# Who relies most on grazing phonons?

Heat flows along silicon films and through bulk silicon. Each curve divides the conductivity among phonon directions; $\mu$ is the component of the unit direction vector across the film, taken as positive. The model gives all phonons a mean free path of 250 nm, and the film walls reflect one in five like a mirror and scatter the rest diffusely.

**Order the three cases by the share of heat carried at $\mu<0.2$. Estimate the largest share.**

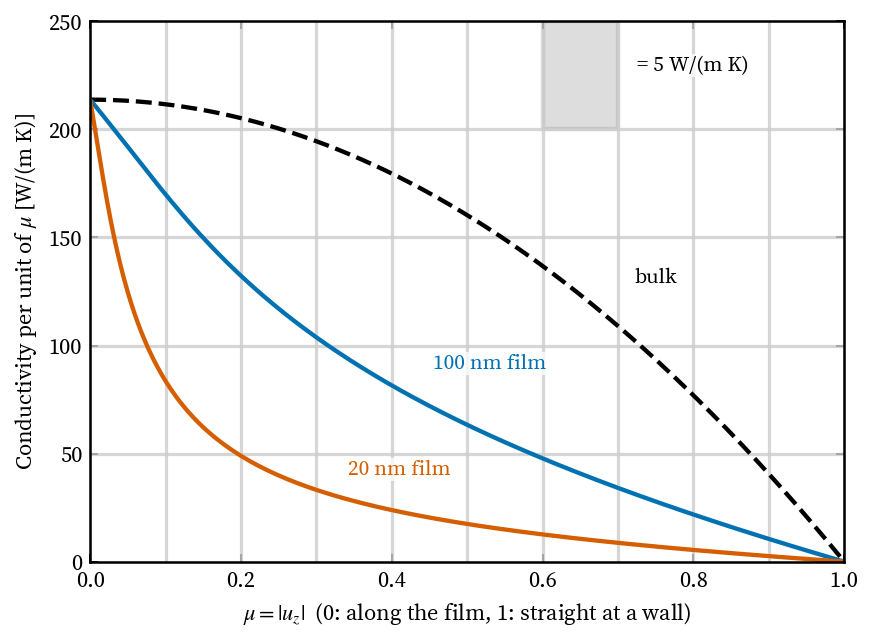

## Line of reasoning

All three curves start at the same height, because a phonon moving exactly along the film never meets a wall. The faster a curve then falls, the more of its area lies at the left. The order is therefore 20 nm film, 100 nm film, bulk.

For the share, use areas. One grid box is worth as much as the grey one. Under the orange curve, about two and a half boxes lie to the right of $\mu=0.2$. Count those to the left and divide by the total: the share comes out near 60%.

Phonon directions are spread evenly in $\mu$, so this strip holds only 20% of the phonons. In the thinnest film, a fifth of the phonons carries more than half the heat.

The total count, times 5 W/(m K), is the film's conductivity.